# Observed order and Richardson extrapolation of a junction depth: response to five changes

## Statement

Let a simulator return the output $f(h)$ on a uniform mesh of spacing $h$, with the limit $f_*$ as $h\to0$. Runs at $h_1$, $h_2=rh_1$ and $h_3=r^2h_1$, with a constant ratio $r>1$, give the fine, medium and coarse outputs $f_1$, $f_2$, $f_3$. The **observed order** $p$ and the **extrapolated value** $f_E$ are

$$R=\frac{f_3-f_2}{f_2-f_1},\qquad p=\frac{\ln R}{\ln r},\qquad f_E=f_1+\frac{f_1-f_2}{r^p-1}. \tag{1}$$

They are defined for $R>0$ and $R\ne1$, and a positive order requires $R>1$. We call $f_1-f_*$ the fine-mesh error and $f_E-f_*$ the residual.

If $f(h)=f_*+ah^q$ with $a\neq0$ and $q>0$, then $p=q$ and $f_E=f_*$. If instead

$$f(h)=f_*+ah^2+bh^4+O(h^6) \tag{2}$$

with $a\ne0$, then as $h_1\to0$ at fixed $r$

$$\begin{aligned} f_1-f_*&=ah_1^2+O(h_1^4),\\ p-2&=\frac{b}{a}\,h_1^2\,\frac{r^4-1}{\ln r}+O(h_1^4),\\ f_E-f_*&=b\,r^4h_1^4+O(h_1^6). \end{aligned} \tag{3}$$

The sign of $a$ thus fixes the side from which the outputs converge, the sign of $b/a$ fixes the side of 2 on which $p$ lies, and the sign of $b$ fixes that of the residual. If $a=0$ and $b\ne0$ in (2), then $p=4+O(h_1^2)$ and the residual is $O(h_1^6)$.

## Question

**Model.** Boron diffuses in the half-space $x\ge0$ according to $\partial_tC=D\,\partial_x^2C$, with no flux through the surface. The diffusivity is constant, with the assumed value $D$ = 1.2 × 10⁻¹⁴ cm²/s. The initial profile is a half-Gaussian with its maximum at the surface, an assumed width $\sigma_0$ = 20 nm and a dose $Q$ = 10¹⁴ cm⁻². The anneal lasts $t$ = 720 s, and the uniform donor background is $N_B$ = 10¹⁶ cm⁻³. All numerical results below belong to this model.

With $\tau=Dt$ and $s^2=\sigma_0^2+2\tau$, the annealed profile is

$$C(x)=C_s\,e^{-x^2/2s^2},\qquad C_s=\sqrt{\frac{2}{\pi}}\,\frac{Q}{s}.$$

The junction is the depth at which $C=N_B$. For $N_B<C_s$ it lies at

$$f_*=sz,\qquad z=\sqrt{2\ln(C_s/N_B)}. \tag{4}$$

Here $s$ = 46.1 nm, $C_s$ = 1.73 × 10¹⁹ cm⁻³ and $z$ = 3.86. A positive error means a junction that is too deep.

**Solver.** On the nodes $x_j=jh$ the profile advances from step $\ell$ to step $\ell+1$ by

$$C_j^{\ell+1}=C_j^\ell+\lambda\left(C_{j+1}^\ell-2C_j^\ell+C_{j-1}^\ell\right),\qquad \lambda=\frac{D\,\Delta t}{h^2}, \tag{5}$$

with the mirror condition $C_{-1}^\ell=C_1^\ell$. The number $\lambda$ lies in $0<\lambda\le1/4$ and is the same on the three meshes of a study. The step count $n=\tau/(\lambda h^2)$ is a whole number in every run below. The starting values are those of the initial Gaussian with its Fourier components above $\pi/h$ removed. The output $f(h)$ is the depth near $f_*$ at which the band-limited interpolant of the final nodal values equals $N_B$.

The reference study has $h_1$ = 2 nm, $r=2$ and $\lambda=1/12$. How do the fine-mesh error, the observed order and the residual respond to each of these changes, made one at a time?

- **A.** All three spacings are halved.
- **B.** The ratio is lowered to $r=3/2$ at fixed $h_1$.
- **C.** The time step is tripled ($\lambda=1/4$), or doubled ($\lambda=1/6$).
- **D.** The background is raised to 2 × 10¹⁸ cm⁻³, or to 1.15 × 10¹⁸ cm⁻³.
- **E.** The medium-mesh junction is read too deep by $\delta$ = 0.005 nm.

## Answer

The junction depth has the expansion (2), with

$$a=\frac{\tau\alpha}{s^3}\,\frac{\mathrm{He}_4}{z}, \tag{6}$$

$$b=-\frac{\tau\beta}{s^5}\,\frac{\mathrm{He}_6}{z}+\frac{\tau^2\alpha^2}{s^7z}\left[\frac{\mathrm{He}_8}{2}-\frac{\mathrm{He}_4\mathrm{He}_5}{z}+\frac{\mathrm{He}_4^2\,\mathrm{He}_2}{2z^2}\right], \tag{7}$$

$$\alpha=\frac{1-6\lambda}{12},\qquad \beta=-\frac{1-30\lambda+120\lambda^2}{360}.$$

The Hermite polynomials are taken at $z$ and defined by $\mathrm{He}_m(z)=(-1)^me^{z^2/2}\,d^m e^{-z^2/2}/dz^m$, so that $\mathrm{He}_4=z^4-6z^2+3$.

In the reference study $a$ = 0.0129 nm⁻¹ is positive and $b$ = −4.89 × 10⁻⁶ nm⁻³ is negative. The simulated junction is therefore too deep, the observed order is below 2, and the extrapolated junction is too shallow. At leading order the changes multiply these three deviations by the following factors.

| Change | Fine-mesh error | $p-2$ | Residual |
|---|---|---|---|
| A: spacings halved | 1/4 | 1/4 | 1/16 |
| B: $r=3/2$ | 1 | 0.463 | 0.316 |
| C: $\lambda=1/4$ | −1 | −0.355 | 0.355 |
| D: $N_B$ = 2 × 10¹⁸ cm⁻³ | −0.0584 | 0.825 | −0.0482 |

With $\lambda=1/6$ the observed order rises to about 4. With $N_B$ = 1.15 × 10¹⁸ cm⁻³ the ratio $R$ is negative and no observed order exists. The reading error E lowers both $p$ and $f_E$.

## Proof of the three-mesh formulas

For the single power $f=f_*+ah^q$, the differences are $f_2-f_1=ah_1^q(r^q-1)$ and $f_3-f_2=r^q(f_2-f_1)$. Hence $R=r^q$ and $p=q$. Dividing $f_2-f_1$ by $r^q-1$ gives the error $ah_1^q$, which (1) subtracts from $f_1$.

For the expansion (2), put $\varepsilon=bh_1^2/a$. Then

$$f_2-f_1=ah_1^2(r^2-1)\left[1+\varepsilon(1+r^2)+O(h_1^4)\right],$$

$$f_3-f_2=ah_1^2r^2(r^2-1)\left[1+\varepsilon r^2(1+r^2)+O(h_1^4)\right].$$

With (2) truncated after the $h^4$ term, their quotient is

$$R=r^2\,\frac{1+\varepsilon r^2(1+r^2)}{1+\varepsilon(1+r^2)}. \tag{8}$$

To first order in $\varepsilon$ this is $R=r^2[1+\varepsilon(r^4-1)]$, and its logarithm gives the second line of (3). To the same order $R-1=(r^2-1)[1+\varepsilon r^2(1+r^2)]$. Since $r^p=R$, the amount subtracted in (1) is

$$\frac{f_2-f_1}{R-1}=ah_1^2\left[1-\varepsilon(r^4-1)+O(h_1^4)\right].$$

Taking it from $f_1-f_*=ah_1^2[1+\varepsilon+O(h_1^4)]$ leaves $ah_1^2\varepsilon r^4=br^4h_1^4$, the third line of (3).

If $a=0$, the same differences give $R=r^4[1+O(h_1^2)]$ and a subtracted amount $bh_1^4[1+O(h_1^2)]$. This proves the last part of the statement.

## Proof of the error coefficients

One step of (5) multiplies the mode $\cos kx_j$, which obeys the mirror condition, by $g=1-4\lambda\sin^2(kh/2)$. The interpolated numerical profile is therefore

$$C_h(x)=\frac{2Q}{\pi}\int_0^{\pi/h}e^{-k^2\sigma_0^2/2}\,g^n\cos kx\,dk. \tag{9}$$

The profile $C(x)$ is the same integral with $e^{-\tau k^2}$ in place of $g^n$ and an infinite upper limit. Expanding $\ln g$ in powers of $kh$ and using $n=\tau/(\lambda h^2)$ gives

$$n\ln g=-\tau k^2+\tau\alpha h^2k^4+\tau\beta h^4k^6+O(\tau h^6k^8).$$

Because $0\le g\le1$, the Gaussian factor in (9) makes the contribution of $k>(\sigma_0h)^{-1/2}$ vanish faster than any power of $h$. Below this wave number $kh$ tends to zero, and the expansion can be inserted term by term. Acting on $\cos kx$, the factors $k^4$, $k^6$ and $k^8$ equal $\partial_x^4$, $-\partial_x^6$ and $\partial_x^8$. Thus

$$C_h=C+h^2u+h^4v+O(h^6),\qquad u=\tau\alpha\,C^{(4)},\qquad v=-\tau\beta\,C^{(6)}+\tfrac12\tau^2\alpha^2C^{(8)}.$$

The slope $C'(f_*)$ is not zero, so the root of $C_h=N_B$ has an expansion of the form (2). Inserting it and collecting the powers $h^2$ and $h^4$ gives, with all functions taken at $f_*$,

$$C'a+u=0,\qquad C'b+\tfrac12C''a^2+u'a+v=0.$$

At the junction $C^{(m)}=(-1)^m\mathrm{He}_m(z)\,N_B/s^m$. Solving the first equation for $a$ gives (6), and solving the second for $b$ gives (7).

## The changes by reasoning

**A. Halved spacings.** The coefficients $a$ and $b$ do not depend on the mesh. By (3), the fine-mesh error and $p-2$ scale as $h_1^2$ and fall to a quarter. The residual scales as $h_1^4$ and falls to a sixteenth. No sign changes, so $p$ approaches 2 from below.

**B. Smaller ratio.** The fine run is unchanged, and so is its error. The residual is $b(rh_1)^4=bh_2^4$, which means that the medium spacing sets it. It falls by the factor $(3/4)^4$. The deviation $p-2$ follows $(r^4-1)/\ln r$, which falls from 21.6 to 10.0.

**C. Longer time step.** In $\alpha=1/12-\lambda/2$, the first term comes from the spatial difference and the second from the time step. They have opposite signs. Tripling the step takes $\alpha$ from $1/24$ to $-1/24$, so the junction becomes too shallow by the amount by which it was too deep.

The part of (7) proportional to $\alpha^2$ stays the same, while $\beta$ goes from $1/540$ to $-1/360$. Since $\mathrm{He}_6>0$ at this junction, $b$ rises. Its new value, −1.74 × 10⁻⁶ nm⁻³, is still negative. The residual keeps its sign and shrinks, and $b/a$ is now positive, which puts $p$ above 2.

Doubling the step makes $\alpha=0$ and $\beta=1/540$. Then $a=0$ and $b=-\tau\,\mathrm{He}_6/(540\,zs^5)$ is negative. The predicted order is 4, and the predicted fine-mesh error is $bh_1^4$ = −2.02 × 10⁻⁵ nm.

**D. Higher background.** The numerical profile is unchanged, but the junction samples it at a smaller $z$. The leading error of the profile is $h^2\tau\alpha C^{(4)}$. Because the profile falls with depth, a positive error pushes the junction deeper and a negative one pulls it towards the surface.

The fourth derivative has the sign of $\mathrm{He}_4$, which is positive for $z^2>3+\sqrt6$ and negative for $3-\sqrt6<z^2<3+\sqrt6$. The coefficient $a$ therefore changes sign when the background passes

$$N_c=C_s\,e^{-(3+\sqrt6)/2},$$

which is 1.13 × 10¹⁸ cm⁻³. At $N_B$ = 2 × 10¹⁸ cm⁻³ we have $z^2$ = 4.31, inside the negative interval. Equations (6) and (7) give $a$ = −7.54 × 10⁻⁴ nm⁻¹ and $b$ = 2.36 × 10⁻⁷ nm⁻³. Both have reversed their signs and shrunk. The fine-mesh error and the residual do likewise, while $p$ stays below 2.

The fine-mesh error $f_1-f_*\approx ah_1^2+bh_1^4$, with $a$ and $b$ from (6) and (7), is plotted against the background at $h_1$ = 2 nm for the three time steps. The curves for $\lambda=1/12$ and $\lambda=1/4$ are almost mirror images, because their values of $\alpha$ are opposite, and both change sign close to $N_c$. For $\lambda=1/6$ the $h^2$ term vanishes at every background, and the remaining error cannot be told from zero on this scale.

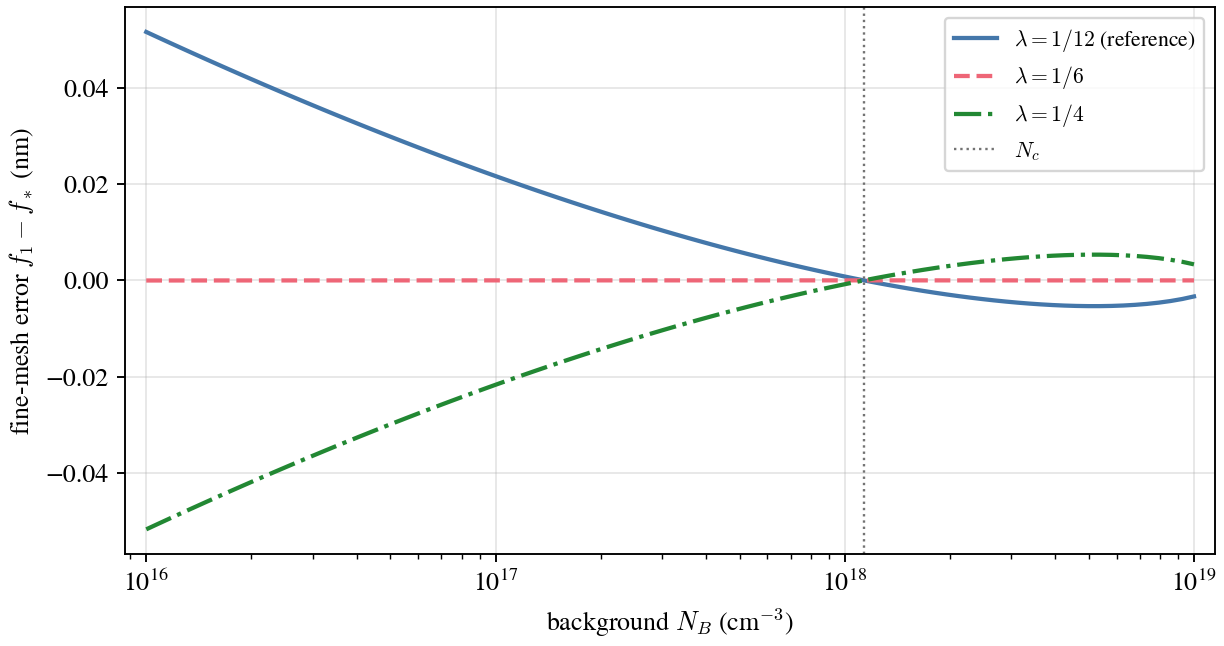

Close to $N_c$ the coefficient $a$ is near zero, and (8) must be used without expansion in $\varepsilon$. Its numerator and denominator have opposite signs when

$$-\frac{1}{1+r^2}<\varepsilon<-\frac{1}{r^2(1+r^2)},$$

which for $r=2$ is $-1/5<\varepsilon<-1/20$. The background 1.15 × 10¹⁸ cm⁻³ lies 1.4 % above $N_c$ and gives $\varepsilon$ = −0.0787, inside this window. The predicted ratio is $R$ = −3.79.

**E. Reading error.** Raising $f_2$ enlarges $f_2-f_1$ and reduces $f_3-f_2$, both of which are positive in the reference study. So $R$ and $p$ fall, and the amount subtracted from $f_1$ grows. Writing $f_E=f_1-(f_2-f_1)^2/(f_3-2f_2+f_1)$ and differentiating gives, to first order in $\delta$,

$$\Delta p=-\frac{1+1/R}{(f_2-f_1)\ln r}\,\delta,\qquad \Delta f_E=-\frac{2R}{(R-1)^2}\,\delta. \tag{10}$$

Since $f_2-f_1$ scales as $h_1^2$, halving the spacings makes $p$ about four times as sensitive to the same $\delta$. With $R\approx r^2$, the magnitude of $\Delta f_E/\delta$ is 0.889 for $r=2$ and 2.88 for $r=3/2$. Change B thus lowers the residual but raises the sensitivity of $f_E$ to a reading error.

## The changes by calculation

Each output is now obtained by evaluating the integral (9) numerically and solving $C_h(x)=N_B$, with no expansion in $h$. The reference study gives

- $f_1$ = 178.1844 nm,
- $f_2$ = 178.3381 nm,
- $f_3$ = 178.9391 nm.

Equation (1) turns these into $p$ = 1.967 and $f_E$ = 178.1316 nm, while (4) gives $f_*$ = 178.1328 nm. Extrapolation reduces the magnitude of the error by a factor of 41.

In the table, each computed value is followed in parentheses by the prediction of (3), (6) and (7). Row D refers to its own limit, $f_*$ = 95.8 nm.

| Study | $f_1-f_*$ (nm) | $p-2$ | $f_E-f_*$ (nm) |
|---|---|---|---|
| Reference | 0.0515 (0.0516) | −0.0325 (−0.0328) | −0.00126 (−0.00125) |
| A: spacings halved | 0.0129 (0.0129) | −0.00819 (−0.00820) | −7.84 × 10⁻⁵ (−7.83 × 10⁻⁵) |
| B: $r=3/2$ | 0.0515 (0.0516) | −0.0151 (−0.0152) | −3.97 × 10⁻⁴ (−3.96 × 10⁻⁴) |
| C: $\lambda=1/4$ | −0.0516 (−0.0516) | 0.0118 (0.0116) | −4.50 × 10⁻⁴ (−4.44 × 10⁻⁴) |
| D: $N_B$ = 2 × 10¹⁸ cm⁻³ | −0.00301 (−0.00302) | −0.0286 (−0.0271) | 6.53 × 10⁻⁵ (6.04 × 10⁻⁵) |

Every computed entry has the predicted sign. The largest departure of a residual from its prediction is 8.1 %.

For $\lambda=1/6$ the computed order is 4.01 and the fine-mesh error is −2.02 × 10⁻⁵ nm. The same three meshes thus show fourth order in place of second order after the time step is doubled.

For $N_B$ = 1.15 × 10¹⁸ cm⁻³ the differences are $f_2-f_1$ = −1.56 × 10⁻⁴ nm and $f_3-f_2$ = 6.05 × 10⁻⁴ nm. Their ratio is $R$ = −3.87, so (1) yields no order. The fine-mesh error is nevertheless −7.92 × 10⁻⁵ nm, less than a hundredth of the reference error in magnitude. The negative ratio comes from the competition of the $h^2$ and $h^4$ terms in a convergent scheme.

Adding $\delta$ to $f_2$ in the reference study changes $p$ by −0.0582 and $f_E$ by −0.00478 nm. Equation (10) predicts −0.0589 and −0.00462 nm. The shift of $f_E$ exceeds the residual of the reference study in magnitude. On the halved meshes the same reading error changes $p$ by −0.223, so the refinement that brings the undisturbed order closer to 2 moves the disturbed order further from it.